**Spin-free form of the molecular electronic Hamiltonian**

**1. Premises and conventions**

The nuclei are fixed at positions R_A with charges Z_A, and atomic units are used, so that ħ = 1 and energies are in E_h. The Hamiltonian of N electrons is

H = Σ_k h(k) + Σ_(k<l) 1/r_kl + V_nn,  (1)

h = −½∇² − Σ_A Z_A/|r − R_A|,  V_nn = Σ_(A<B) Z_A Z_B/|R_A − R_B|.

It contains no spin operator. This is the premise on which the spin-free form rests.

Let φ_1, …, φ_M be orthonormal spatial orbitals. Each is combined with both spin functions α and β, which gives 2M orthonormal spin orbitals ψ_P = φ_p σ. A capital index stands for the pair of orbital and spin, P = (p,σ). The operators a†_P and a_P create and annihilate an electron in ψ_P and obey

a_P a†_Q + a†_Q a_P = δ_PQ,  a_P a_Q + a_Q a_P = 0,  a†_P a†_Q + a†_Q a†_P = 0.  (2)

From here on H means the Hamiltonian projected onto the states that can be built from these spin orbitals. Sums over orbital indices run from 1 to M unless stated otherwise. The integrals over spatial orbitals are

h_pq = ∫ φ_p*(r) h φ_q(r) d³r,

(pq|rs) = ∫∫ φ_p*(r₁) φ_q(r₁) (1/r₁₂) φ_r*(r₂) φ_s(r₂) d³r₁ d³r₂.

The symbols h_PQ and [PQ|RS] denote the same integrals over spin orbitals, with integration over space and summation over spin.

**2. An operator identity**

Define T_PQ = a†_P a_Q. Moving a†_R to the left of a_Q with (2) gives

T_PQ T_RS = a†_P a_Q a†_R a_S = δ_QR a†_P a_S − a†_P a†_R a_Q a_S.

Interchanging the last two annihilators changes the sign, so

a†_P a†_R a_S a_Q = T_PQ T_RS − δ_QR T_PS.  (3)

The left side of (3) is unchanged when the pairs (P,Q) and (R,S) are exchanged, since both the creators and the annihilators then change order and the two signs cancel. The right side must have the same symmetry:

T_PQ T_RS − δ_QR T_PS = T_RS T_PQ − δ_PS T_RQ.

Rearrangement gives the commutator

[T_PQ, T_RS] = δ_QR T_PS − δ_PS T_RQ.  (4)

**3. The Hamiltonian in spin orbitals**

The string a†_Q1 a†_Q2 … a†_QN |0⟩ represents the normalised determinant obtained by antisymmetrising the product ψ_Q1(1) ψ_Q2(2) … ψ_QN(N). The operator (1) is symmetric in the electrons and therefore commutes with the antisymmetriser. Its action on a determinant can thus be found by acting on the product and antisymmetrising afterwards.

One-electron part. Within the orbital space, h ψ_Q = Σ_P ψ_P h_PQ. Hence Σ_k h(k) replaces each factor ψ_Qk in turn by Σ_P ψ_P h_PQk and adds the results. The relations (2) give [T_PQ, a†_R] = δ_QR a†_P, and T_PQ |0⟩ = 0. Moving T_PQ through the string therefore replaces each creator a†_Q in turn by a†_P. The operator Σ_PQ h_PQ T_PQ has the same action as Σ_k h(k).

Two-electron part. Projected onto products of spin orbitals,

(1/r₁₂) ψ_Q(1) ψ_S(2) = Σ_PR ψ_P(1) ψ_R(2) [PQ|RS].

The product T_PQ T_RS first replaces a factor S by R and then a factor Q by P. There are two cases:

- The replacements act on different positions of the string. These are the terms that a pair interaction requires.
- They act on the same position. The second then finds the newly placed R, which requires Q = R, and the net effect is to replace S by P. The sum of these terms is δ_QR T_PS.

By (3), a†_P a†_R a_S a_Q retains precisely the first set. Multiplying by [PQ|RS] and summing over all indices counts each pair of positions twice, once in each order, and the two contributions are equal because [PQ|RS] = [RS|PQ]. A factor ½ restores the sum over k < l. The result is

H = Σ_PQ h_PQ a†_P a_Q + ½ Σ_PQRS [PQ|RS] a†_P a†_R a_S a_Q + V_nn.  (5)

Here V_nn multiplies the identity operator.

**4. Summation over spin**

Write P = (p,σ), Q = (q,σ′), R = (r,τ) and S = (s,τ′). Since h and 1/r₁₂ do not act on spin, and the spin functions are orthonormal,

h_PQ = h_pq δ_σσ′,  [PQ|RS] = (pq|rs) δ_σσ′ δ_ττ′.

The spin of each electron is conserved at its own vertex, and two free spin sums remain. Define

E_pq = Σ_σ a†_pσ a_qσ.  (6)

The one-electron part of (5) becomes Σ_pq h_pq E_pq. In the two-electron part, identity (3) is applied with Q = (q,σ) and R = (r,τ), so that δ_QR = δ_qr δ_στ:

Σ_στ a†_pσ a†_rτ a_sτ a_qσ = Σ_στ (a†_pσ a_qσ)(a†_rτ a_sτ) − δ_qr Σ_στ δ_στ a†_pσ a_sτ

= E_pq E_rs − δ_qr E_ps.  (7)

Substitution into (5) gives the spin-free form

H = Σ_pq h_pq E_pq + ½ Σ_pqrs (pq|rs) (E_pq E_rs − δ_qr E_ps) + V_nn.  (8)

The term with δ_qr removes the interaction of an electron with itself. On a one-electron state the left side of (7) vanishes, because it contains two annihilators, and the two terms on the right therefore cancel.

**5. Conservation of particle number and spin**

Let m be any 2 × 2 matrix with elements m_στ, and define

Ω(m) = Σ_r Σ_στ m_στ a†_rσ a_rτ.

Four choices of m produce the operators of interest:

- the unit matrix gives the particle number N_op = Σ_r E_rr;
- the diagonal matrix with elements ½ and −½ gives S_z;
- the matrix whose one nonzero element is m_αβ = 1 gives S₊ = Σ_r a†_rα a_rβ;
- the matrix whose one nonzero element is m_βα = 1 gives S₋ = Σ_r a†_rβ a_rα.

The commutator with E_pq follows from (4), with κ as the spin index in E_pq:

[E_pq, Ω(m)] = Σ_r Σ_κστ m_στ (δ_qr δ_κσ a†_pκ a_rτ − δ_pr δ_κτ a†_rσ a_qκ)

= Σ_στ m_στ (a†_pσ a_qτ − a†_pσ a_qτ) = 0.  (9)

In the first term the deltas set r = q and κ = σ. In the second they set r = p and κ = τ. The two terms are then equal and cancel.

Each E_pq therefore commutes with N_op, S_z, S₊ and S₋. It also commutes with

S² = S₋S₊ + S_z(S_z + 1),

which is built from these operators. By (8), H is a polynomial in the E_pq plus a constant, so

[H, N_op] = [H, S_z] = [H, S²] = 0.  (10)

H is Hermitian, and N_op, S_z and S² commute with one another. The eigenstates of H can therefore be chosen with definite particle number, total spin S and projection M_S. Since H also commutes with S₊ and S₋, the 2S + 1 states connected by these operators have the same energy.

**6. Energy of a closed-shell determinant**

Let the first n orbitals be doubly occupied:

|Φ⟩ = Π_i a†_iα a†_iβ |0⟩,  i = 1, …, n.

The expectation value of a†_P a_Q is δ_PQ if P and Q are occupied and zero otherwise. Summing over the two spins gives

⟨Φ|E_pq|Φ⟩ = 2δ_pq for occupied p and q, and zero otherwise.  (11)

For the two-electron part, consider occupied spin orbitals P, Q, R and S. The claim is

⟨Φ|a†_P a†_R a_S a_Q|Φ⟩ = δ_PQ δ_RS − δ_PS δ_QR.  (12)

If P = R or Q = S, the left side vanishes by (2), and the two terms on the right cancel. Otherwise, the annihilators remove two different electrons, and the creators must restore the same two. There are two ways:

- For P = Q and R = S, the operator is the product of the occupation numbers of P and R, with value +1.
- For P = S and R = Q, the annihilators stand in the opposite order, which gives −1.

This proves (12). If any of the four indices is unoccupied, the expectation value is zero: an annihilator then meets an empty spin orbital, acting either to the right on |Φ⟩ or, as the adjoint of a creator, to the left on ⟨Φ|.

Now set P = (p,σ), Q = (q,σ), R = (r,τ) and S = (s,τ) and sum over σ and τ. The first term of (12) places no restriction on the spins and occurs four times. The second requires σ = τ and occurs twice. For occupied orbitals this gives

⟨Φ|E_pq E_rs − δ_qr E_ps|Φ⟩ = 4δ_pq δ_rs − 2δ_ps δ_qr.  (13)

Inserting (11) and (13) into (8) yields

E = 2Σ_i h_ii + ½Σ_ij [4(ii|jj) − 2(ij|ji)] + V_nn

= 2Σ_i h_ii + Σ_ij [2(ii|jj) − (ij|ji)] + V_nn,  (14)

with i and j running independently over the n occupied orbitals.

The determinant is a singlet. Each term a†_rα a_rβ of S₊ either finds no β electron in orbital r or tries to create a second α electron there, so S₊|Φ⟩ = 0. The numbers of α and β electrons are equal, so S_z|Φ⟩ = 0. Hence S²|Φ⟩ = 0.

**7. Numerical illustration: H₂ in STO-3G**

Two protons are held at a chosen distance R = 1.4 a₀, at z = R/2 (centre A) and z = −R/2 (centre B). Each centre carries one real function

χ(r) = Σ_i d_i (2ζ_i/π)^(3/4) exp(−ζ_i r²),  i = 1, 2, 3,

where r is measured from that centre. The parameters that define the basis are

| i | ζ_i / a₀⁻² | d_i |
|---|---|---|
| 1 | 3.42525091 | 0.15432897 |
| 2 | 0.62391373 | 0.53532814 |
| 3 | 0.16885540 | 0.44463454 |

Inversion through the midpoint exchanges χ_A and χ_B. The even part of this two-function space is therefore one-dimensional, and symmetry alone fixes the orbital

φ_g = (χ_A + χ_B)/√(2D),  D = S(0) + S(R),

where S(R) is the overlap of two such functions at distance R. Both electrons are placed in φ_g.

The electron density 2φ_g² is higher midway between the protons, and lower at the protons, than the sum χ_A² + χ_B² of two separate one-electron densities. Both are plotted along the molecular axis, with the protons held at R = 1.4 a₀.

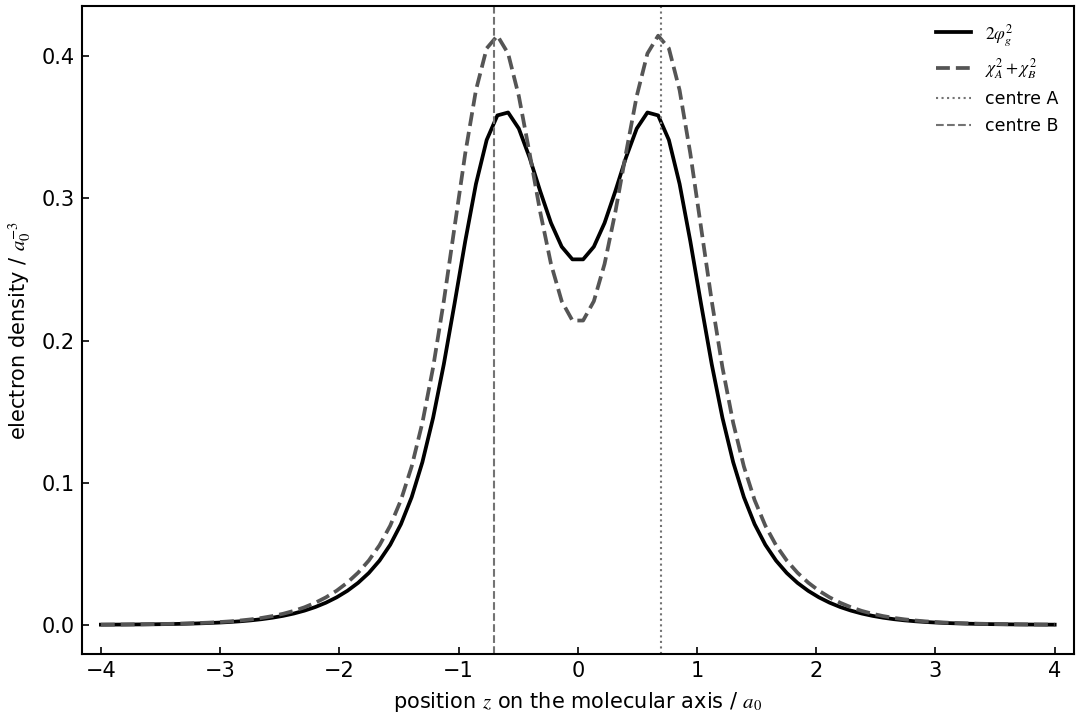

Overlap and kinetic energy. For each pair i, j let

p = ζ_i + ζ_j,  m = ζ_i ζ_j/p,  w = d_i d_j [2√(ζ_i ζ_j)/p]^(3/2).

The product of two Gaussians at distance R is exp(−mR²) times a Gaussian of exponent p. Integration over space gives

S(R) = Σ_ij w exp(−mR²).

A second derivative of χ_B with respect to r equals one with respect to the position of its centre. The kinetic integral is therefore −½∇² acting on S as a function of the separation vector:

T(R) = Σ_ij w m(3 − 2mR²) exp(−mR²).

Coulomb integrals. Let ρ(k) = ∫ φ_g² exp(−ik·r) d³r, and let μ be the cosine of the angle between k and the molecular axis. The Gaussian from ζ_i on A and ζ_j on B is centred at z = R(ζ_i − ζ_j)/(2p). Transforming each Gaussian, and using the symmetry of the sum in i and j, gives

ρ(k,μ) = (1/D) Σ_ij w exp(−k²/4p) {cos(kμR/2) + exp(−mR²) cos[kμR(ζ_i − ζ_j)/(2p)]}.

The transform of 1/r is 4π/k². The factor k² in the volume element cancels its denominator, and the integrands are even in μ. The Coulomb energy of two charge densities with real transforms ρ₁ and ρ₂ is then

(2/π) ∫₀^∞ dk ∫₀¹ dμ ρ₁ρ₂.

The two protons together have the transform 2cos(kμR/2). Hence

h_gg = [T(0) + T(R)]/D − (4/π) ∫₀^∞ dk ∫₀¹ dμ ρ(k,μ) cos(kμR/2),

(gg|gg) = (2/π) ∫₀^∞ dk ∫₀¹ dμ ρ(k,μ)².

The integral over μ is elementary. With j(x) = sin(x)/x and j(0) = 1,

∫₀¹ cos(kμa) cos(kμb) dμ = ½{j[k(a − b)] + j[k(a + b)]}.

This is applied to each product of cosines, and the remaining integral over k is done numerically. Evaluation gives

- S(R) = 0.6593
- h_gg = −1.2528 E_h
- (gg|gg) = 0.67459 E_h
- V_nn = 1/R = 0.71429 E_h

With one doubly occupied orbital, the bracket in (14) is 2(gg|gg) − (gg|gg) = (gg|gg), so

E = 2h_gg + (gg|gg) + V_nn = −1.1167 E_h.

This is the energy of the closed-shell determinant φ_g² in the stated basis and at the stated distance.